\section{Average stoichiometric number of a steady reaction route}

The ratio of the forward to the backward rate of an overall reaction depends on its affinity and on one number taken from the mechanism, the average stoichiometric number $\bar\sigma$. This page derives the relation, the bounds on $\bar\sigma$ and its value near equilibrium.

\subsection{Premises and conventions}

\begin{enumerate}
\item The temperature $T$ is uniform and constant. The gas constant is $R$.
\item The overall reaction is the sum of elementary steps $i=1,\dots,n$, each multiplied by its stoichiometric number $\sigma_i$. All intermediates cancel in this sum. Each step is written in the direction that makes $\sigma_i>0$.
\item Step $i$ has one-way rates $r_i^+>0$ and $r_i^->0$. They obey mass action in the activities, and the ratio of the two rate constants is the equilibrium constant $K_i$ of the step.
\item The state is steady and there is a single route. With $v$ the net rate of the overall reaction,
\begin{equation}
r_i^+-r_i^-=\sigma_i v .
\label{eq:steady}
\end{equation}
\end{enumerate}

A step with $\sigma_i=0$ has equal one-way rates by \eqref{eq:steady}. It would contribute a factor 1 to every product of rate ratios below, so such steps are left out of the list.

\subsection{Affinities of the steps and of the overall reaction}

The affinity of a step is minus its reaction Gibbs energy, $A_i=RT\ln(K_i/Q_i)$, where $Q_i$ is the activity quotient of products over reactants. By premise 3, $r_i^+/r_i^-=K_i/Q_i$. Hence
\begin{equation}
A_i=RT\ln\frac{r_i^+}{r_i^-}.
\label{eq:dedonder}
\end{equation}
The Gibbs energy is a state function and the intermediates cancel, so the affinity of the overall reaction is
\begin{equation}
A=\sum_i\sigma_iA_i .
\label{eq:sumA}
\end{equation}

\subsection{One-way rates of the overall reaction}

Equation \eqref{eq:steady} fixes $v$ but does not yet split it into a forward and a backward part. To obtain a split, define mixed products in which the first $k$ steps enter with their backward rates and the others with their forward rates:
\begin{equation}
P_k=\prod_{i\le k}r_i^-\prod_{i>k}r_i^+,\qquad k=0,\dots,n .
\end{equation}
Neighbouring products differ in the factor of step $k$ alone. With \eqref{eq:steady},
\begin{equation}
P_{k-1}-P_k=\sigma_k v\prod_{i<k}r_i^-\prod_{i>k}r_i^+ .
\end{equation}
Summing over $k$ makes the left side telescope:
\begin{equation}
\prod_i r_i^+-\prod_i r_i^-=vD,\qquad
D=\sum_k\sigma_k\prod_{i<k}r_i^-\prod_{i>k}r_i^+>0 .
\label{eq:temkin}
\end{equation}
The convention for the overall one-way rates is therefore
\begin{equation}
v_+=\frac1D\prod_i r_i^+,\qquad v_-=\frac1D\prod_i r_i^-,\qquad v=v_+-v_- .
\label{eq:oneway}
\end{equation}
The denominator $D$ cancels in the ratio, which thus does not depend on how the steps are numbered. With \eqref{eq:dedonder},
\begin{equation}
\frac{v_+}{v_-}=\prod_i\frac{r_i^+}{r_i^-}=\exp\left(\frac{1}{RT}\sum_iA_i\right).
\label{eq:ratio1}
\end{equation}

\subsection{The average stoichiometric number}

The exponent in \eqref{eq:ratio1} contains the plain sum of the step affinities, whereas $A$ contains the sum weighted by $\sigma_i$. For $v\neq0$ their quotient is defined as
\begin{equation}
\bar\sigma=\frac{\sum_i\sigma_iA_i}{\sum_iA_i}=\frac{A}{\sum_iA_i}.
\label{eq:def}
\end{equation}
The denominator is not zero: by \eqref{eq:steady} and \eqref{eq:dedonder}, every $A_i$ has the sign of $v$. Inserting $\sum_iA_i=A/\bar\sigma$ into \eqref{eq:ratio1} gives
\begin{equation}
\boxed{\frac{v_+}{v_-}=\exp\left(\frac{A}{\bar\sigma RT}\right)}
\label{eq:main}
\end{equation}

\textbf{Bounds.} Since all $A_i$ have the same sign, the weights $w_i=A_i/\sum_jA_j$ are positive and add up to 1. Then $\bar\sigma=\sum_iw_i\sigma_i$ is a weighted mean, and
\begin{equation}
\sigma_{\min}\le\bar\sigma\le\sigma_{\max}.
\end{equation}

\textbf{Scaling.} Multiplying the overall equation by $c>0$ multiplies every $\sigma_i$, $A$ and $\bar\sigma$ by $c$ and leaves each $A_i$ unchanged. The ratio \eqref{eq:main} is unaffected, but a value of $\bar\sigma$ has to be quoted together with the overall equation.

\subsection{Limit of equilibrium}

Consider a sequence of steady states with $v\neq0$ that approaches equilibrium, so that $v\to0$ and both one-way rates of step $i$ tend to its exchange rate $r_i^0>0$. From \eqref{eq:steady} and \eqref{eq:dedonder},
\begin{equation}
\frac{A_i}{RT}=\ln\left(1+\frac{\sigma_iv}{r_i^-}\right).
\end{equation}
Because $\ln(1+x)/x\to1$ for $x\to0$,
\begin{equation}
\frac{A_i}{RT\,v}\to\frac{\sigma_i}{r_i^0}.
\label{eq:lin}
\end{equation}
Dividing the numerator and the denominator of \eqref{eq:def} by $RT\,v$ and taking the limit gives
\begin{equation}
\boxed{\bar\sigma\to\bar\sigma_0=\frac{\sum_i\sigma_i^2/r_i^0}{\sum_i\sigma_i/r_i^0}}
\label{eq:limit}
\end{equation}
The weights become $w_i^0=(\sigma_i/r_i^0)/\sum_j(\sigma_j/r_j^0)$. A step with a small exchange rate thus has a large weight for its $\sigma_i$. Equations \eqref{eq:sumA} and \eqref{eq:lin} also give the linear rate law
\begin{equation}
\frac{RT\,v}{A}\to\frac{1}{\sum_i\sigma_i^2/r_i^0}.
\end{equation}

\subsection{Illustration: silicon deposition near equilibrium}

Take the reversible growth of silicon from silicon tetrachloride,
\begin{equation}
\mathrm{SiCl_4+2\,H_2\rightleftharpoons Si(s)+4\,HCl},
\end{equation}
with ideal gases at fixed pressures. The mechanism and the exchange rates in the table are assumed and define a model system. A star denotes a surface site. The number of sites is taken as constant during growth, and the activities of surface species are their coverages.

\begin{center}
\begin{tabular}{clccc}
$i$ & Step & $\sigma_i$ & $r_i^0$ (nm$^{-2}$\,s$^{-1}$) & $w_i^0$ \\
\hline
1 & $\mathrm{SiCl_4+2{*}\rightleftharpoons SiCl_3{*}+Cl{*}}$ & 1 & 2 & 0.556 \\
2 & $\mathrm{SiCl_3{*}+{*}\rightleftharpoons SiCl_2{*}+Cl{*}}$ & 1 & 20 & 0.0556 \\
3 & $\mathrm{SiCl_2{*}+{*}\rightleftharpoons Si(s)+2\,Cl{*}}$ & 1 & 20 & 0.0556 \\
4 & $\mathrm{H_2+2{*}\rightleftharpoons 2\,H{*}}$ & 2 & 10 & 0.222 \\
5 & $\mathrm{H{*}+Cl{*}\rightleftharpoons HCl+2{*}}$ & 4 & 40 & 0.111 \\
\end{tabular}
\end{center}

Multiplied by their $\sigma_i$, the steps add up to the overall equation, and all surface species and free sites cancel. Equation \eqref{eq:limit} gives $\bar\sigma_0=$ 1.556.

Now let the pressure of SiCl$_4$ be $S=$ 1.05 times the value that would be in equilibrium with the same pressures of H$_2$ and HCl, at $T=$ 1400 K. Then $A=RT\ln S=$ 568 J/mol, and \eqref{eq:main} with $\bar\sigma_0$ gives $v_+/v_-=S^{1/\bar\sigma_0}=$ 1.0319.

The steady state of the model can be solved as a check. Let $u_X$ be the coverage of species $X$ divided by its value at that equilibrium, $u_*$ the same ratio for free sites, $x_X=u_X/u_*$ and $y=v/u_*^2$. Each step involves two sites on either side, so dividing \eqref{eq:steady} by $u_*^2$ leaves
\begin{align}
x_{\mathrm H}^2&=1-2y/r_4^0, & x_{\mathrm{Cl}}&=(1+4y/r_5^0)/x_{\mathrm H},\\
x_{\mathrm{SiCl_2}}&=x_{\mathrm{Cl}}^2+y/r_3^0, & x_{\mathrm{SiCl_3}}&=x_{\mathrm{SiCl_2}}x_{\mathrm{Cl}}+y/r_2^0,\\
S&=x_{\mathrm{SiCl_3}}x_{\mathrm{Cl}}+y/r_1^0 .
\end{align}
For $0\le y<r_4^0/2$, $x_{\mathrm H}$ falls with $y$ and the other quantities rise, with $S$ running from 1 to infinity. There is thus one solution, $y=$ 0.0354 nm$^{-2}$\,s$^{-1}$. The constant number of sites then fixes $u_*$, which cancels in every ratio $r_i^+/r_i^-$.

The step affinities of this solution give $\bar\sigma=$ 1.569 from \eqref{eq:def}, between the smallest $\sigma_i$, 1, and the largest, 4. The one-way rates \eqref{eq:oneway} give $v_+/v_-=$ 1.0316. Setting $\bar\sigma=1$ in \eqref{eq:main} would instead return $S$ itself, 1.05, and so overstate the ratio in this model.

The average stoichiometric number $\bar\sigma$ of the steady state is plotted against $S$, with the exchange rates $r_i^0$ held at the values in the table. It starts close to the equilibrium limit $\bar\sigma_0=$ 1.556 and rises above it as the pressure of SiCl$_4$ increases.

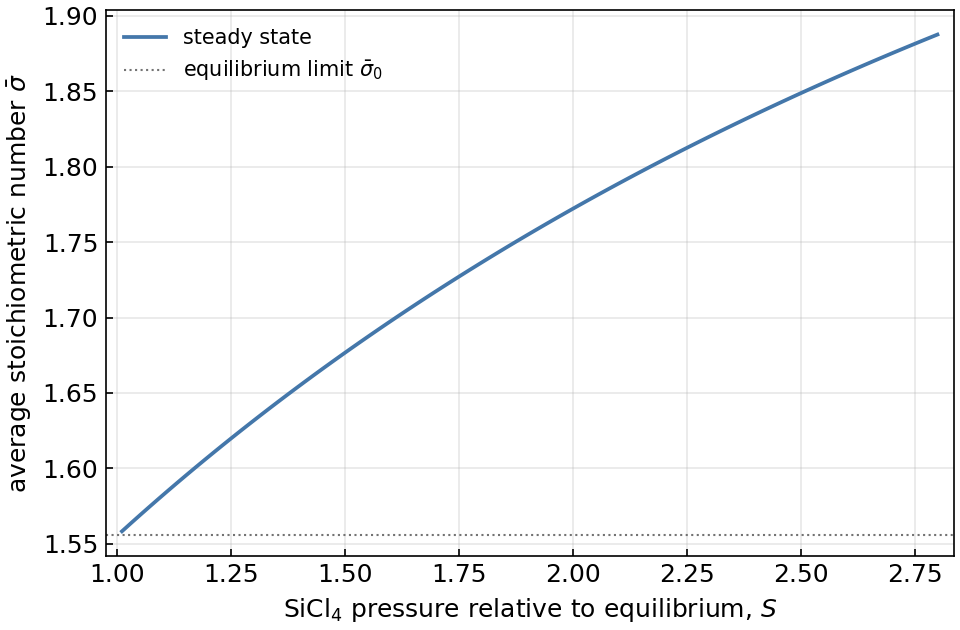

